# Dollard's modified wave operators for the Coulomb potential

A wave operator assigns to a simple reference motion the true motion that approaches it in the distant past or future. For the potential $V=\kappa/r$ the reference cannot be free motion: it needs an extra phase that grows as the logarithm of time. We construct that phase, prove that the modified limits exist and that the ordinary ones do not, and derive the scattering operator and the cross-section for Rutherford backscattering.

## 1. Premises and conventions

Two spinless point charges $Z_1e$ and $Z_2e$ of like sign move nonrelativistically. They interact through the unscreened Coulomb force, and no other force acts. After the centre of mass is separated, the relative position $\mathbf r$, the relative momentum $\mathbf p$ and the reduced mass $m$ give

$$H=H_0+\frac{\kappa}{r},\qquad H_0=\frac{p^2}{2m},\qquad \kappa=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}>0,$$

with $r=|\mathbf r|$ and $p=|\mathbf p|$. By Kato's theorem $H$ is self-adjoint on the domain of $H_0$, so the evolution $e^{-iHt/\hbar}$ is unitary. We write $k=p/\hbar$, $v=p/m$ and $E=p^2/2m$, and define the Sommerfeld parameter $\eta$ and the classical head-on turning distance $d$ by

$$\eta(p)=\frac{\kappa m}{\hbar p},\qquad d=\frac{\kappa}{E}=\frac{2\eta}{k}.\tag{1}$$

States are square-integrable wave functions with norm $\|\psi\|=\langle\psi|\psi\rangle^{1/2}$. On the momentum wave function $\hat\psi(\mathbf p)$, a function of $\mathbf p$ acts by multiplication and $\mathbf r$ acts as $i\hbar\nabla_{\mathbf p}$. Limits of operators are *strong* limits: $X(t)\to X$ means $\|X(t)\psi-X\psi\|\to0$ for each state $\psi$.

We call a state a *regular packet* if $\hat\psi$ is infinitely differentiable and vanishes outside a shell $0<p_1\le p\le p_2$. Regular packets approximate any state in norm. A unitary operator preserves the error of such an approximation, so unitary operators that converge on regular packets converge on all states.

The ordinary wave operators would be the limits of $e^{iHt/\hbar}e^{-iH_0t/\hbar}$. This product moves a state freely to time $t$ and brings it back to time zero with the full Hamiltonian. The index $+$ will denote $t\to+\infty$, and the index $-$ will denote $t\to-\infty$.

## 2. The logarithmic phase

For a free classical particle $r/|t|$ tends to $v$, so the potential along its path behaves as $\kappa/(v|t|)$. The time integral of this quantity diverges logarithmically. We therefore build it into the reference motion and define, for $t\ne0$,

$$U_D(t)=\exp\left[-\frac{iH_0t}{\hbar}-i\varphi(p,t)\right],\qquad \varphi=\operatorname{sign}(t)\,\eta(p)\,L,\qquad L=\ln\frac{2p^2|t|}{m\hbar}.\tag{2}$$

The operator $U_D$ is a function of $p$ with modulus one, so it is unitary and commutes with $\mathbf p$. For either sign of $t$ we have $\partial\varphi/\partial t=\eta/|t|$, and hence

$$i\hbar\frac{dU_D}{dt}=\left(H_0+\frac{\kappa m}{p|t|}\right)U_D.\tag{3}$$

The added term is the Coulomb potential with $r$ replaced by $v|t|$. The time-independent factor inside the logarithm does not enter (3); it is a convention, whose effect is found in Sections 4 and 6.

A phase that depends on momentum displaces a packet. Applying $\mathbf r=i\hbar\nabla_{\mathbf p}$ to (2) gives

$$U_D^\dagger\,\mathbf r\,U_D=\mathbf r+\frac{\mathbf p\,t}{m}-\operatorname{sign}(t)\,\frac d2\,(L-2)\,\frac{\mathbf p}{p}.\tag{4}$$

At late times the reference packet thus lags behind a free packet by $(d/2)(L-2)$, a distance that grows without bound.

## 3. The modified limits exist

Let $W(t)=e^{iHt/\hbar}U_D(t)$ and let $\psi$ be a regular packet. We follow Cook's method: if the norm of $dW\psi/dt$ is integrable out to infinite time, then $W(t)\psi$ travels a finite distance in the space of states and converges.

**Step 1: differentiate.** Put $\psi_t=e^{-i\varphi}\psi$, which is again a regular packet and so lies in the domain of $H$. By (3) the kinetic terms cancel:

$$\frac{dW}{dt}\psi=\frac{i\kappa}{\hbar}\,e^{iHt/\hbar}\left(\frac1r-\frac{m}{p|t|}\right)e^{-iH_0t/\hbar}\psi_t.$$

Unitary factors do not change a norm, and free evolution turns $\mathbf r$ into $\mathbf r+\mathbf pt/m$ while leaving $\mathbf p$ unchanged. Therefore

$$\left\|\frac{dW}{dt}\psi\right\|=\frac{\kappa}{\hbar}\left\|\left(\frac{1}{|\mathbf r+\mathbf pt/m|}-\frac{m}{p|t|}\right)\psi_t\right\|.$$

**Step 2: relate the two terms.** Introduce the unitary multiplication operator $Q=\exp(imr^2/2\hbar t)$. Differentiating it gives $Q^\dagger\mathbf pQ=\mathbf p+m\mathbf r/t$, that is,

$$\mathbf r+\frac{\mathbf pt}{m}=\frac tm\,Q^\dagger\mathbf p\,Q.$$

A unitary transformation carries over to functions of the operators, so $1/|\mathbf r+\mathbf pt/m|=(m/|t|)\,Q^\dagger p^{-1}Q$. Adding and subtracting $Q^\dagger p^{-1}\psi_t$, we obtain

$$\left\|\frac{dW}{dt}\psi\right\|=\frac{\kappa m}{\hbar|t|}\left\|Q^\dagger p^{-1}(Q-1)\psi_t+(Q^\dagger-1)\,p^{-1}\psi_t\right\|.\tag{5}$$

**Step 3: gain a second power of time.** From $|e^{ix}-1|\le|x|$ for real $x$, both $|Q-1|$ and $|Q^\dagger-1|$ are at most $mr^2/(2\hbar|t|)$. Hardy's inequality in three dimensions, applied in momentum space, reads

$$\|p^{-1}\chi\|\le2\|\nabla_{\mathbf p}\hat\chi\|=\frac2\hbar\|r\chi\|$$

for any state $\chi$ for which the right side is finite. We use it with $\chi=(Q-1)\psi_t$ in the first term of (5). The triangle inequality then gives

$$\left\|\frac{dW}{dt}\psi\right\|\le\frac{\kappa m^2}{2\hbar^2t^2}\left(\frac2\hbar\|r^3\psi_t\|+\|r^2p^{-1}\psi_t\|\right).$$

**Step 4: count the logarithms.** Each power of $r$ stands for one derivative with respect to momentum. Each derivative of $e^{-i\varphi}$ brings down at most one factor $\ln|t|$, with coefficients that are bounded on the shell $p_1\le p\le p_2$. Fix a time $t_0>0$ and put $\Lambda=1+\ln(|t|/t_0)$. For $|t|\ge t_0$ there is then a constant $C$, dependent on the packet, such that

$$\left\|\frac{dW}{dt}\psi\right\|\le C\,\frac{\Lambda^3}{t^2}.$$

**Step 5: integrate.** For $t'$ of the same sign as $t$ and $|t'|>|t|$, integration of this bound out to infinity gives

$$\|W(t')\psi-W(t)\psi\|\le C\,\frac{\Lambda^3+3\Lambda^2+6\Lambda+6}{|t|}.$$

The right side tends to zero as $|t|\to\infty$. By the Cauchy criterion the **modified wave operators**

$$W_\pm=\lim_{t\to\pm\infty}e^{iHt/\hbar}U_D(t)\tag{6}$$

exist. As strong limits of unitary operators they preserve norms. Multiplying by $e^{-iHt/\hbar}$ puts (6) in the form

$$\left\|e^{-iHt/\hbar}W_\pm\psi-U_D(t)\psi\right\|\to0\qquad(t\to\pm\infty),\tag{7}$$

which says that the true motion starting from $W_\pm\psi$ merges with the reference motion of $\psi$.

## 4. The scattering operator in partial waves

### Stationary waves

Both $H$ and $U_D$ commute with rotations, so we may treat each angular momentum $l$ separately. Write the wave function as $u(r)/r$ times a normalised spherical harmonic of degree $l$. With $\rho=kr$, the Schrödinger equation at energy $E$ becomes

$$\frac{d^2u}{d\rho^2}+\left(1-\frac{2\eta}{\rho}-\frac{l(l+1)}{\rho^2}\right)u=0.$$

Taking out the factor $\rho^{l+1}e^{i\rho}$ leaves Kummer's equation in the variable $z=-2i\rho$. The solution that is regular at the origin is

$$F_l(\eta,\rho)=\frac{2^le^{-\pi\eta/2}|\Gamma(l+1+i\eta)|}{(2l+1)!}\,\rho^{l+1}e^{i\rho}\,{}_1F_1(l+1+i\eta;\,2l+2;\,-2i\rho).$$

For large $z$ on the negative imaginary axis, with principal branches, Kummer's function has the expansion

$${}_1F_1(\alpha;\beta;z)\simeq\Gamma(\beta)\left[\frac{(-z)^{-\alpha}}{\Gamma(\beta-\alpha)}+\frac{e^zz^{\alpha-\beta}}{\Gamma(\alpha)}\right],$$

where each term has a relative correction $O(1/|z|)$. Insert $-z=2\rho e^{i\pi/2}$ and $z=2\rho e^{-i\pi/2}$. The two terms contribute $e^{i\Theta_l}/2i$ and $-e^{-i\Theta_l}/2i$ to $F_l$, so that

$$F_l=\sin\Theta_l+O(1/\rho),\qquad\Theta_l=\rho-\eta\ln2\rho-\frac{l\pi}{2}+\delta_l,\qquad\delta_l=\arg\Gamma(l+1+i\eta).\tag{8}$$

We take the branch of $\delta_l$ that is continuous in $\eta$ and vanishes at $\eta=0$.

The repulsive potential has no bound states, and $F_l$ has unit amplitude at infinity. The eigenfunction expansion theorem of Weyl and Titchmarsh then represents every true motion in this partial wave as

$$u(r,t)=\sqrt{\frac2\pi}\int_0^\infty F_l(\eta,kr)\,b(k)\,e^{-i\hbar k^2t/2m}\,dk,\tag{9}$$

with $\int|u|^2dr=\int|b|^2dk$ and with $\eta$ evaluated at $p=\hbar k$. For $\kappa=0$ the same theorem gives the expansion in free spherical waves $F_l(0,kr)$, whose amplitude we call $a(k)$. Functions of $p$ multiply this amplitude, so the reference motion is

$$u_D(r,t)=\sqrt{\frac2\pi}\int_0^\infty F_l(0,kr)\,a(k)\,e^{-i\hbar k^2t/2m-i\varphi}\,dk.\tag{10}$$

### Matching the two motions

Let $a$ and $b$ be smooth and vanish outside $0<k_1\le k\le k_2$, and put $s=\operatorname{sign}(t)$. Consider the moving shell $\hbar k_1|t|/m\le r\le\hbar k_2|t|/m$. There $\rho$ grows in proportion to $|t|$, and we can insert (8).

Of the two exponentials in the sine, the term $s\,e^{is\Theta_l}/2i$ has a stationary phase: it is the outgoing wave for $t>0$ and the incoming wave for $t<0$. Its rapidly varying phase $skr-\hbar k^2t/2m$ is stationary at

$$k_*=\frac{mr}{\hbar|t|},$$

where it has the value $mr^2/2\hbar t$. The Gaussian integral around $k_*$ supplies the factor $\sqrt{2\pi m/\hbar|t|}\;e^{-is\pi/4}$. The method of stationary phase therefore turns (9) and (10) into

$$u\simeq A\,b(k_*)\,e^{is\delta_l}\,e^{-is\eta\ln(2k_*r)},\qquad u_D\simeq A\,a(k_*)\,e^{-is\eta L},\tag{11}$$

with $\eta$, $\delta_l$ and $L$ taken at $k_*$ and with the common factor

$$A=\sqrt{\frac{m}{\hbar|t|}}\,\exp\left[\frac{imr^2}{2\hbar t}-\frac{is\pi(2l+3)}{4}\right].$$

These approximations hold in norm. The remainder in (8) causes an error $O(1/|t|)$ at each point of the shell. The corrections to stationary phase and the non-stationary exponential are bounded by $|t|^{-3/2}$ times a power of $\Lambda$. The width of the shell is proportional to $|t|$, so the integral of the squared error over it tends to zero. Moreover $|A|^2dr=dk_*$, so the expressions in (11) carry the whole norm of the packets, and the part outside the shell tends to zero as well.

At the stationary point,

$$2k_*r=\frac{2\hbar k_*^2|t|}{m}=\frac{2p^2|t|}{m\hbar},\qquad p=\hbar k_*.$$

The two logarithms in (11) are thus equal, which is the reason for the factor chosen in (2). The true motion and the reference motion merge if $b\,e^{is\delta_l}=a$. Comparison with (7) identifies the wave operators:

$$W_\pm:\quad a(k)\ \longmapsto\ b(k)=e^{\mp i\delta_l}a(k).\tag{12}$$

Every amplitude $b$ arises in this way, so $W_\pm$ map onto the whole space of states and are unitary.

A true state has an incoming and an outgoing description, related by $W_-\psi_{\rm in}=W_+\psi_{\rm out}$. The scattering operator $S=W_+^\dagger W_-$ takes $\psi_{\rm in}$ to $\psi_{\rm out}$. By (12), $e^{i\delta_l}a_{\rm in}=e^{-i\delta_l}a_{\rm out}$, so $S$ multiplies each partial wave by

$$\boxed{S_l=e^{2i\delta_l}=\frac{\Gamma(l+1+i\eta)}{\Gamma(l+1-i\eta)}}\tag{13}$$

The last equality holds because the two gamma functions are complex conjugates.

## 5. The ordinary limits do not exist

Take any states $\chi$ and $\psi$. By (7) we may replace $e^{-iHt/\hbar}W_\pm\chi$ by $U_D\chi$ in a scalar product, with an error that vanishes as $t\to\pm\infty$. The free evolution then cancels, leaving

$$\langle W_\pm\chi|e^{iHt/\hbar}e^{-iH_0t/\hbar}\psi\rangle-\int\hat\chi^*\,\hat\psi\,e^{i\varphi}\,d^3p\ \to\ 0.$$

The phase $\varphi$ equals $\pm\eta\ln(|t|/t_0)$ plus a term independent of time. Since $\eta$ is monotonic in $p$, it can serve as the radial integration variable. The integral is then the Fourier transform of an integrable function of $\eta$, evaluated at $\pm\ln(|t|/t_0)$. By the Riemann–Lebesgue lemma it tends to zero.

As $\chi$ runs through all states, so does $W_\pm\chi$. The vector $e^{iHt/\hbar}e^{-iH_0t/\hbar}\psi$ therefore becomes orthogonal to every fixed state, and a strong limit would have to be zero. Its norm, however, stays equal to $\|\psi\|$. Hence the ordinary limits fail for every nonzero state.

The decay of the integral can be followed explicitly for $\chi=\psi$, when it is the overlap of the free packet with the reference packet: for a narrow Gaussian distribution of $p$ with standard deviation $\Delta p$, expanding $\varphi$ to first order about the mean gives the modulus $\exp[-\tfrac12\eta^2(L-2)^2(\Delta p/p)^2]$. The figure shows this modulus against the flight distance $vt$ for three momentum spreads, with the values $\eta$ = 8.83 and $k$ = 0.309 fm⁻¹ of the protons in Section 8. The overlap is lost as the lag in (4) grows beyond the length $\hbar/\Delta p$, so a sharper momentum only postpones the decay.

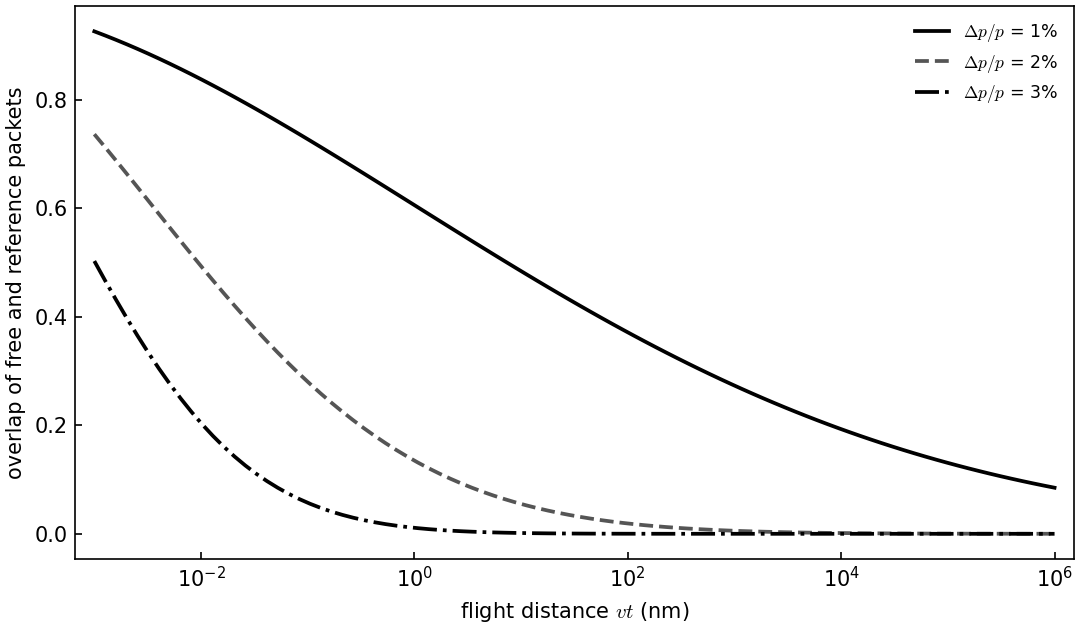

## 6. Momentum probabilities are unaffected

Let $\Pi_B$ project onto a region $B$ of momentum space, such as the directions and energies accepted by a detector. This projector commutes with $U_D$, so $\|\Pi_BU_D\psi\|=\|\Pi_B\psi\|$ at all times. For the true motion $\Psi(t)=e^{-iHt/\hbar}W_+\psi_{\rm out}$, equation (7) then gives

$$\lim_{t\to+\infty}\|\Pi_B\Psi(t)\|^2=\int_B|\hat\psi_{\rm out}(\mathbf p)|^2\,d^3p.\tag{14}$$

The same argument holds for $t\to-\infty$ with $\psi_{\rm in}$. The divergent phase has dropped out: the momentum distribution converges, and it is read from $\psi_{\rm out}=S\psi_{\rm in}$ with no correction.

The convention inside the logarithm drops out too. Multiplying its argument by a smooth positive function of $p$ adds $\operatorname{sign}(t)\,\zeta(p)$ to $\varphi$, with $\zeta$ real. This changes $W_\pm$ into $W_\pm e^{\mp i\zeta}$. Because $S$ commutes with functions of $p$, it becomes $e^{2i\zeta}S$. The extra phase is common to all $l$ and cancels in (14).

## 7. The Rutherford cross-section

At fixed $k$, the operator $S$ acts on the direction of the momentum. By the addition theorem for spherical harmonics its kernel is $K(\theta)/4\pi$, where $\theta$ is the scattering angle and $K=\sum_l(2l+1)S_lP_l(\cos\theta)$ is understood as a distribution.

To find $K$, put $y=\sin^2(\theta/2)$. By the orthogonality of the Legendre polynomials, an integrable kernel $K$ has the partial-wave eigenvalues $\int_0^1K\,P_l(1-2y)\,dy$. For $\operatorname{Re}\lambda>-1$, Rodrigues' formula and $l$ integrations by parts give

$$\int_0^1y^\lambda P_l(1-2y)\,dy=\frac1{\lambda+1}\prod_{j=1}^l\frac{j-1-\lambda}{j+1+\lambda}.$$

On the other hand, (13) and the recurrence $\Gamma(z+1)=z\Gamma(z)$ give

$$S_l=S_0\prod_{j=1}^l\frac{j+i\eta}{j-i\eta}.\tag{15}$$

Choose $\lambda=-1+\epsilon-i\eta$ with $\epsilon>0$. The kernel $-i\eta S_0\,y^\lambda$ then has eigenvalues of modulus at most one, which tend to $S_l$ as $\epsilon\to0$. The corresponding operators converge strongly to $S$, so $K=-i\eta S_0\,y^{-1-i\eta}$ for $\theta\ne0$.

The scattering amplitude $f$ is defined by writing the kernel of $S-1$ as $ikf/2\pi$, and the cross-section for directions outside the incident beam is $|f|^2$. The identity operator contributes nothing at $\theta\ne0$, so $f=K/2ik$. With (1),

$$f(\theta)=-\frac{\eta S_0}{2k}\,y^{-1-i\eta},\qquad\frac{d\sigma}{d\Omega}=\frac{(d/4)^2}{\sin^4(\theta/2)}.\tag{16}$$

This is Rutherford's formula. Since $d=\kappa/E$, it does not contain $\hbar$.

## 8. Illustration: protons backscattered from gold

A proton ($Z_1=1$, mass $m_p$) with laboratory energy $E_{\rm lab}$ = 2 MeV strikes a gold nucleus with $Z_2$ = 79 and mass $M$ = 197 amu. We model the nucleus as free and initially at rest, and the pair as bare point charges under the premises of Section 1. The numbers below belong to this model.

With $v=\sqrt{2E_{\rm lab}/m_p}$ and $m=m_pM/(m_p+M)$, the parameters are:

| Quantity | Value |
|---|---|
| Coupling $\kappa$ | 113.8 MeV fm |
| Reduced mass $m$ | 1.002 amu |
| Relative speed $v$ | 1.96 × 10⁷ m/s |
| Relative energy $E$ | 1.990 MeV |
| Wave number $k$ | 0.309 fm⁻¹ |
| Sommerfeld parameter $\eta$ | 8.83 |
| Turning distance $d$ | 57.2 fm |

Equations (2) and (4) give the phase and the lag of the outgoing reference packet after a flight distance $vt$:

| Distance $vt$ | $L$ | Phase $\varphi$ (rad) | Lag (fm) |
|---|---|---|---|
| 1 pm | 6.43 | 56.7 | 127 |
| 1 nm | 13.3 | 118 | 324 |
| 1000 nm | 20.2 | 179 | 521 |
| 1 mm | 27.1 | 240 | 719 |

Every tenfold increase in distance adds $\eta\ln10$ = 20.3 rad to the phase, however far the proton has already flown. With this growth absorbed in $U_D$, the phase shifts are finite. Equation (8) gives $\delta_0$ = 11.18 rad, and the recurrence $\delta_l=\delta_{l-1}+\arctan(\eta/l)$ contained in (15) gives $\delta_1$ = 12.64 rad and $\delta_2$ = 13.98 rad.

Place the detector at the laboratory angle $\theta_L$ = 170°. With $g=m_p/M$, the laboratory velocity of the scattered proton is $v(\mathbf n+g\mathbf n_0)/(1+g)$, where the unit vectors $\mathbf n_0$ and $\mathbf n$ point along the beam and along the final relative momentum. Writing $D=1+2g\cos\theta+g^2$, we read off

$$\sin(\theta-\theta_L)=g\sin\theta_L,\qquad\cos\theta_L=\frac{\cos\theta+g}{\sqrt D},\qquad E'=\frac{D\,E_{\rm lab}}{(1+g)^2}.$$

The centre-of-mass angle is $\theta$ = 170.05°, and the proton arrives with the energy $E'$ = 1.960 MeV. Equation (16) gives $d\sigma/d\Omega$ = 2.07 × 10⁻²⁴ cm²/sr. Differentiating $\cos\theta_L$ with respect to $\cos\theta$ converts the solid angle:

$$\frac{d\sigma}{d\Omega_L}=\frac{D^{3/2}}{1+g\cos\theta}\,\frac{d\sigma}{d\Omega}.$$

The laboratory cross-section is 2.05 × 10⁻²⁴ cm²/sr.

Finally, assume a gold film with $N$ = 1.0 × 10¹⁷ nuclei per cm², a detector of solid angle $\Delta\Omega_L$ = 0.001 sr over which the cross-section is taken as constant, and independent single collisions at the full beam energy. The detection probability per incident proton is then $N\,\Delta\Omega_L\,d\sigma/d\Omega_L$ = 2.1 × 10⁻¹⁰. By (14), it is independent of the logarithmic phase and of the convention chosen for it.